\section*{Wurtzite valence invariants and the quasi-cubic relations}

The top valence states of a wurtzite crystal at $\mathbf k=0$ are built from three real orbital functions $X,Y,Z$ and a spin $\tfrac12$. Symmetry fixes the form of the $6\times6$ Hamiltonian that acts on them, and a cubic reference crystal then relates its constants to one another.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The $z$ axis is the $c$ axis, and the $x$ axis lies in a mirror plane that contains $c$. At $\mathbf k=0$ lattice translations act trivially, so the states are classified by the point group $C_{6v}$. The functions $X,Y,Z$ transform as $x,y,z$.
\item Energies are electron energies. The zero is the level of $Z$ at $\mathbf k=0$ without spin-orbit coupling.
\item The Hamiltonian is kept to second order in $\mathbf k$. Terms that contain both $\mathbf k$ and spin are set to zero. There is no magnetic field, so the components of $\mathbf k$ commute.
\item We write $k_\perp^2=k_x^2+k_y^2$ and $k_\pm=k_x\pm ik_y$. The constants $A_1,\dots,A_6$ are pure numbers that multiply $\hbar^2/2m_0$, where $m_0$ is the free-electron mass. $A_7$ is an energy times a length.
\end{itemize}

The orbital matrices are
\begin{equation}
P_a=|a\rangle\langle a|,\qquad S_{ab}=|a\rangle\langle b|+|b\rangle\langle a|\ (a\neq b),\qquad (J_a)_{bc}=-i\varepsilon_{abc}.
\label{eq:mats}
\end{equation}
The six matrices $P_a,S_{ab}$ span the real symmetric $3\times3$ matrices. The three $J_a$ span the imaginary antisymmetric ones and obey $[J_x,J_y]=iJ_z$, so they are angular momentum matrices with $J=1$. Multiplying them out gives $J_aJ_b=\delta_{ab}-|b\rangle\langle a|$, hence
\begin{equation}
P_a=1-J_a^2,\qquad S_{ab}=-(J_aJ_b+J_bJ_a),\qquad J_z^2=P_x+P_y .
\label{eq:dict}
\end{equation}

\subsection*{2. What symmetry allows}

\textbf{Time reversal.} For real orbitals, time reversal is complex conjugation in orbital space. It also reverses $\mathbf k$ and the Pauli matrices $\boldsymbol\sigma$. Together with hermiticity this gives three rules:
\begin{itemize}
\item spinless terms of even order in $\mathbf k$ contain the symmetric matrices $P_a,S_{ab}$;
\item spinless terms linear in $\mathbf k$ contain the $J_a$;
\item terms linear in $\boldsymbol\sigma$ at $\mathbf k=0$ contain the $J_a$.
\end{itemize}
Products of Pauli matrices reduce to the unit matrix and single Pauli matrices, so these cases are complete.

\textbf{Sixfold rotation.} Under a rotation by an angle $\varphi$ about $z$, a quantity of weight $m$ acquires the phase $e^{im\varphi}$. The weights are as follows.

\begin{center}
\begin{tabular}{lll}
weight & symmetric matrices & quadratic polynomials\\ \hline
$0$ & $1,\ J_z^2$ & $k_z^2,\ k_\perp^2$\\
$\pm1$ & $S_{xz}\pm iS_{yz}$ & $k_zk_\pm$\\
$\pm2$ & $P_x-P_y\pm iS_{xy}$ & $k_\pm^2$
\end{tabular}
\end{center}

The vectors $\mathbf k$, $\mathbf J$ and $\boldsymbol\sigma$ have weight $0$ in their $z$ components and $\pm1$ in their components $x\pm iy$. A product is invariant under $\varphi=\pi/3$ if its total weight is a multiple of 6. Here each factor has a weight of magnitude at most 2, so the total is at most 4 in magnitude and must vanish.

\textbf{Mirror.} The mirror $y\to-y$ reverses $k_y$. It also reverses the $x$ and $z$ components of the axial vectors $\mathbf J$ and $\boldsymbol\sigma$. This removes one of the two real combinations that each pair of opposite nonzero weights could form. The survivors are counted order by order.

\emph{Order zero, no spin.} The matrices $1$ and $J_z^2$ survive. The first is absorbed in the zero of energy, and the second has the coefficient $\Delta_1$.

\emph{Order zero, with spin.} Zero total weight allows $J_z\sigma_z$, $J_x\sigma_x+J_y\sigma_y$ and $J_x\sigma_y-J_y\sigma_x$. The last is odd under the mirror. The first two have the coefficients $\Delta_2$ and $\Delta_3$.

\emph{First order.} The candidates are $J_zk_z$, $J_xk_x+J_yk_y$ and $J_xk_y-J_yk_x$. The first two are odd under the mirror, so one constant $A_7$ remains.

\emph{Second order.} Weight zero gives $2\times2=4$ invariants. The weights $\pm1$ and $\pm2$ give one mirror-even invariant each. The total is six.

The Hamiltonian is therefore
\begin{equation}
\begin{aligned}
H={}&\Delta_1J_z^2+\Delta_2J_z\sigma_z+\Delta_3(J_x\sigma_x+J_y\sigma_y)+\sqrt2A_7(J_xk_y-J_yk_x)\\
&+\frac{\hbar^2}{2m_0}\Big\{(A_1+A_3J_z^2)k_z^2+(A_2+A_4J_z^2)k_\perp^2\\
&\qquad+A_5\big[(k_x^2-k_y^2)(P_x-P_y)+2k_xk_yS_{xy}\big]\\
&\qquad+\sqrt2A_6k_z(k_xS_{xz}+k_yS_{yz})\Big\}.
\end{aligned}
\label{eq:H}
\end{equation}
The factors $\sqrt2$ and the signs in \eqref{eq:H} define $A_5$, $A_6$ and $A_7$. Equation \eqref{eq:dict} turns every orbital matrix into a polynomial in $\mathbf J$.

\subsection*{3. Levels at $\mathbf k=0$}

Let $|m,s\rangle$ be the states with $J_z=m$ and spin $s=\uparrow,\downarrow$. With $J_x\pm iJ_y$ as ladder operators and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$,
\begin{equation}
J_x\sigma_x+J_y\sigma_y=(J_x+iJ_y)\sigma_-+(J_x-iJ_y)\sigma_+ .
\end{equation}
This operator conserves $M=m+\tfrac12\sigma_z$, and so do the other terms at $\mathbf k=0$.

The states $|1,\uparrow\rangle$ and $|-1,\downarrow\rangle$ have $M=\pm\tfrac32$. Each is alone in its sector, and together they form the $\Gamma_9$ doublet with energy
\begin{equation}
E_9=\Delta_1+\Delta_2 .
\label{eq:E9}
\end{equation}
For $M=\tfrac12$ the basis is $|1,\downarrow\rangle,|0,\uparrow\rangle$. The ladder matrix element is $\sqrt2$, so the block is
\begin{equation}
\begin{pmatrix}\Delta_1-\Delta_2&\sqrt2\Delta_3\\ \sqrt2\Delta_3&0\end{pmatrix}.
\label{eq:block}
\end{equation}
Its characteristic equation $E^2-(\Delta_1-\Delta_2)E-2\Delta_3^2=0$ gives the two $\Gamma_7$ levels
\begin{equation}
E_{7\pm}=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\frac{(\Delta_1-\Delta_2)^2}{4}+2\Delta_3^2}.
\label{eq:E7}
\end{equation}
Time reversal maps $M=\tfrac12$ to $M=-\tfrac12$, so each level is a doublet.

\subsection*{4. The cubic reference crystal}

Take a zinc-blende crystal with cubic axes $1,2,3$ and point group $T_d$, and the same kind of orbital triplet. Its twofold rotations about the cubic axes each reverse two coordinates. A diagonal element $H_{ii}$ can then contain squares of wave-vector components alone, and $H_{ij}$ with $i\neq j$ must be proportional to $k_ik_j$. The threefold rotations and the diagonal mirrors make the coefficients equal for all axes. In units of $\hbar^2/2m_0$,
\begin{equation}
H_{ii}=Lk_i^2+M_c(k^2-k_i^2),\qquad H_{ij}=Nk_ik_j .
\label{eq:cubic}
\end{equation}
The same operations reduce a spinless linear term to $\mathbf J\cdot\mathbf k$. A mirror reverses the sign of this product of an axial and a polar vector, so the linear term vanishes. The spin-orbit term reduces to a multiple of $\mathbf J\cdot\boldsymbol\sigma$, which is invariant.

With $D=L-M_c-N$ and the unit vectors $\mathbf n_i$ along the cubic axes, \eqref{eq:cubic} reads
\begin{equation}
H_c=M_ck^2+N\,\mathbf k\mathbf k^{T}+D\sum_{i=1}^3(\mathbf n_i\cdot\mathbf k)^2\,\mathbf n_i\mathbf n_i^{T}.
\label{eq:tensor}
\end{equation}
The first two terms keep their form in any rotated frame. The last one needs the $\mathbf n_i$ in the new frame.

\subsection*{5. Rotation to $[111]$}

Choose $z\parallel[111]$, $x\parallel[11\bar2]$ and $y\parallel[\bar110]$, which is a right-handed set. The $xz$ plane is a mirror plane of $T_d$, as section 1 requires. The cubic axes become
\begin{equation}
\mathbf n_i=\Big(\sqrt{\tfrac23}\cos\varphi_i,\ \sqrt{\tfrac23}\sin\varphi_i,\ \tfrac1{\sqrt3}\Big),\qquad \varphi_i=-\tfrac\pi3,\ \tfrac\pi3,\ \pi .
\end{equation}
Let $T_{abcd}=\sum_i n_{ia}n_{ib}n_{ic}n_{id}$. The sums over $i$ of $\cos\varphi_i$, $\cos2\varphi_i$ and $\cos4\varphi_i$ vanish, as do the corresponding sine sums. The components with an even number of indices $x,y$ follow:
\begin{equation}
T_{zzzz}=T_{zzxx}=T_{zzyy}=\tfrac13,\qquad T_{xxxx}=T_{yyyy}=\tfrac12,\qquad T_{xxyy}=\tfrac16 .
\label{eq:T}
\end{equation}
Other even components, apart from index permutations, are zero.

The components with an odd number of indices $x,y$ do not all vanish, because $\cos3\varphi_i=-1$ for each $i$. They contribute
\begin{equation}
\frac{\sqrt2D}{6}
\begin{pmatrix}
-2k_xk_z&2k_yk_z&k_y^2-k_x^2\\
2k_yk_z&2k_xk_z&2k_xk_y\\
k_y^2-k_x^2&2k_xk_y&0
\end{pmatrix}.
\label{eq:odd}
\end{equation}
These terms have total weight $\pm3$. The threefold axis of the cubic crystal allows them, and the sixfold axis of wurtzite forbids them.

\textbf{Quasi-cubic premise.} The quadratic, linear and spin-orbit terms of the wurtzite crystal are the $C_{6v}$-invariant part of those of the cubic crystal with $[111]\parallel c$. An axial crystal field adds $\Delta_1J_z^2$.

The invariant part is the average of the cubic Hamiltonian and its copy rotated by $\pi$ about $z$, since this rotation and the cubic operations that preserve $[111]$ generate $C_{6v}$. The average removes \eqref{eq:odd} and keeps the terms from \eqref{eq:T}. The elements that remain are
\begin{equation}
\begin{aligned}
H_{ZZ}&=(M_c+N+\tfrac D3)k_z^2+(M_c+\tfrac D3)k_\perp^2,\\
H_{XX}&=(M_c+\tfrac D3)k_z^2+(M_c+\tfrac N2+\tfrac D3)k_\perp^2+(\tfrac N2+\tfrac D6)(k_x^2-k_y^2),\\
H_{XY}&=(N+\tfrac D3)k_xk_y,\qquad H_{XZ}=(N+\tfrac{2D}3)k_xk_z ,
\end{aligned}
\label{eq:avg}
\end{equation}
and $H_{YY}$, $H_{YZ}$ follow by exchanging $x$ and $y$.

\subsection*{6. The quasi-cubic relations}

Equation \eqref{eq:H} has $H_{ZZ}=A_1k_z^2+A_2k_\perp^2$, $H_{XY}=2A_5k_xk_y$ and $H_{XZ}=\sqrt2A_6k_xk_z$, in the same units and without the linear term. Its $H_{XX}$ has the coefficients $A_1+A_3$, $A_2+A_4$ and $A_5$. Comparison with \eqref{eq:avg} gives
\begin{equation}
\begin{aligned}
A_1&=M_c+N+\tfrac D3,& A_2&=M_c+\tfrac D3,& A_3&=-N,\\
A_4&=\tfrac N2,& A_5&=\tfrac N2+\tfrac D6,& \sqrt2A_6&=N+\tfrac{2D}3 .
\end{aligned}
\label{eq:map}
\end{equation}
Eliminating $M_c$, $N$ and $D$ yields
\begin{equation}
\boxed{A_1-A_2=-A_3=2A_4,\qquad A_3+4A_5=\sqrt2A_6,\qquad A_7=0,\qquad \Delta_2=\Delta_3 .}
\label{eq:qc}
\end{equation}
The equality $\Delta_2=\Delta_3$ holds because $\mathbf J\cdot\boldsymbol\sigma$ gives both spin-orbit terms the same coefficient. The six quadratic constants obey three relations, which leaves three free constants, as many as $L,M_c,N$.

The Luttinger parameters are defined by $L=-(\gamma_1+4\gamma_2)$, $M_c=-(\gamma_1-2\gamma_2)$ and $N=-6\gamma_3$. Then $D=6(\gamma_3-\gamma_2)$, and \eqref{eq:map} becomes
\begin{equation}
\begin{aligned}
A_1&=-(\gamma_1+4\gamma_3),& A_2&=-(\gamma_1-2\gamma_3),& A_3&=6\gamma_3,\\
A_4&=-3\gamma_3,& A_5&=-(\gamma_2+2\gamma_3),& A_6&=-\sqrt2(2\gamma_2+\gamma_3).
\end{aligned}
\label{eq:lutt}
\end{equation}

\textbf{Spin-orbit splitting.} For $\Delta_1=0$ and $\Delta_2=\Delta_3>0$, equations \eqref{eq:E9} and \eqref{eq:E7} give $E_9=E_{7+}=\Delta_2$ and $E_{7-}=-2\Delta_2$. This is a quartet and a doublet, separated by the cubic splitting $\Delta_{\rm so}=3\Delta_2$. Hence $\Delta_2=\Delta_3=\Delta_{\rm so}/3$.

\textbf{Level order.} Insert $E=E_9$ into the characteristic polynomial of \eqref{eq:block} with $\Delta_2=\Delta_3$. The result is $2\Delta_1\Delta_2$. For positive $\Delta_1$ and $\Delta_2$ it is positive, so $E_9$ lies outside the interval between the roots. It also exceeds their midpoint $(\Delta_1-\Delta_2)/2$. Therefore $\Gamma_9$ is the highest level.

\subsection*{7. Masses at the band edges}

Let $A_7=0$, and let the three doublets be separated. Denote by $w$ the expectation value of $J_z^2$ in a level. For $\Gamma_9$ it is $w=1$. For $\Gamma_7$ it is the weight of $|1,\downarrow\rangle$ in \eqref{eq:block}. By the Hellmann--Feynman theorem this is the derivative of $E_{7\pm}$ with respect to the upper diagonal element $\delta=\Delta_1-\Delta_2$:
\begin{equation}
w_\pm=\frac12\left(1\pm\frac{\delta}{\sqrt{\delta^2+8\Delta_3^2}}\right).
\label{eq:w}
\end{equation}
For $\mathbf k\parallel c$ the terms in $k^2$ conserve $M$. For $\mathbf k\perp c$ the $A_5$ term changes $M$ by $\pm2$, whereas the partners of a doublet differ in $M$ by 1 or 3. It therefore has no matrix element within a doublet. First-order perturbation theory gives the full $k^2$ dependence, since the second order starts at $k^4$. With $E=E(0)-\hbar^2k^2/2m$,
\begin{equation}
\begin{aligned}
\frac{m_0}{m_\parallel}&=-(A_1+wA_3)=\gamma_1+(4-6w)\gamma_3,\\
\frac{m_0}{m_\perp}&=-(A_2+wA_4)=\gamma_1-(2-3w)\gamma_3 .
\end{aligned}
\label{eq:mass}
\end{equation}
The right-hand forms use \eqref{eq:lutt}. The difference of the two inverse masses is $(6-9w)\gamma_3$. For $\gamma_3>0$ and positive masses, a level is heavier along $c$ than across it if $w>\tfrac23$, and lighter if $w<\tfrac23$. At $\Delta_1=0$ the split-off level has $w_-=\tfrac23$, and both its masses equal $m_0/\gamma_1$.

\subsection*{8. Numerical illustration: a model wurtzite nitride}

Consider a model wurtzite nitride semiconductor that obeys the quasi-cubic premise. Its parameters are assumed: $\Delta_1=10$ meV, $\Delta_{\rm so}=18$ meV, $\gamma_1=2.6$, $\gamma_2=0.7$ and $\gamma_3=1.0$. The results below belong to this model.

The spin-orbit constants are $\Delta_2=\Delta_3=6$ meV. Equation \eqref{eq:lutt} gives

\begin{center}
\begin{tabular}{cccccc}
$A_1$&$A_2$&$A_3$&$A_4$&$A_5$&$A_6$\\ \hline
$-6.60$&$-0.600$&$6$&$-3$&$-2.70$&$-3.39$
\end{tabular}
\end{center}

Equations \eqref{eq:E9}, \eqref{eq:E7}, \eqref{eq:w} and \eqref{eq:mass} give the levels and masses:

\begin{center}
\begin{tabular}{lcccc}
level & energy (meV) & $w$ & $m_\parallel/m_0$ & $m_\perp/m_0$\\ \hline
$\Gamma_9$ & $16$ & $1$ & $1.67$ & $0.278$\\
$\Gamma_{7+}$ & $10.7$ & $0.615$ & $0.343$ & $0.409$\\
$\Gamma_{7-}$ & $-6.72$ & $0.385$ & $0.233$ & $0.570$
\end{tabular}
\end{center}

The $\Gamma_9$ level lies $5.28$ meV above $\Gamma_{7+}$ and $22.7$ meV above $\Gamma_{7-}$. It is heavier along $c$ than across it. Both $\Gamma_7$ levels have $w<\tfrac23$ and are lighter along $c$.

The mass of the $\Gamma_{7+}$ level along $c$ is compared with its mass across $c$ as $\Delta_1$ varies, with $\Delta_{\rm so}=18$ meV, $\gamma_1=2.6$ and $\gamma_3=1.0$ held fixed. As $\Delta_1$ grows, $m_\parallel$ rises and $m_\perp$ falls. They cross at $\Delta_1=2\Delta_2=12$ meV, where $w_+=\tfrac23$, and beyond this point the level is heavier along $c$.

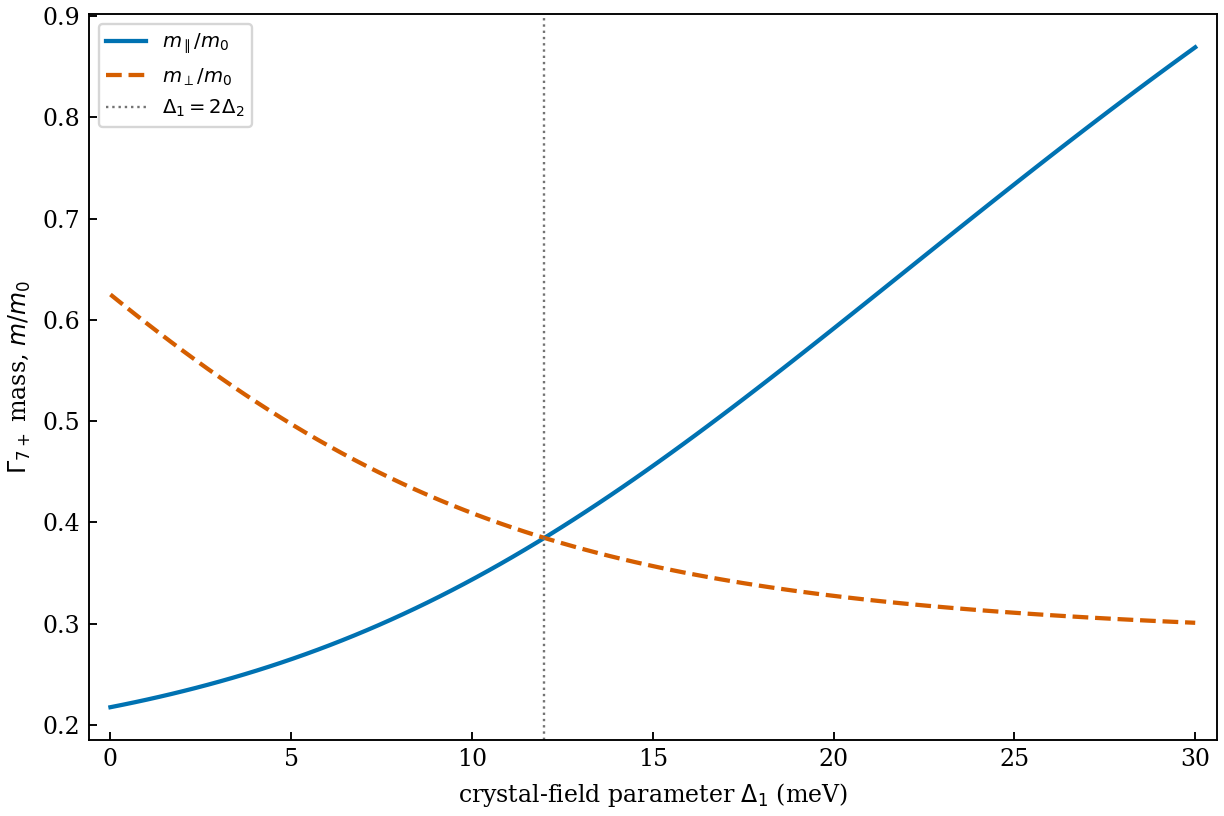

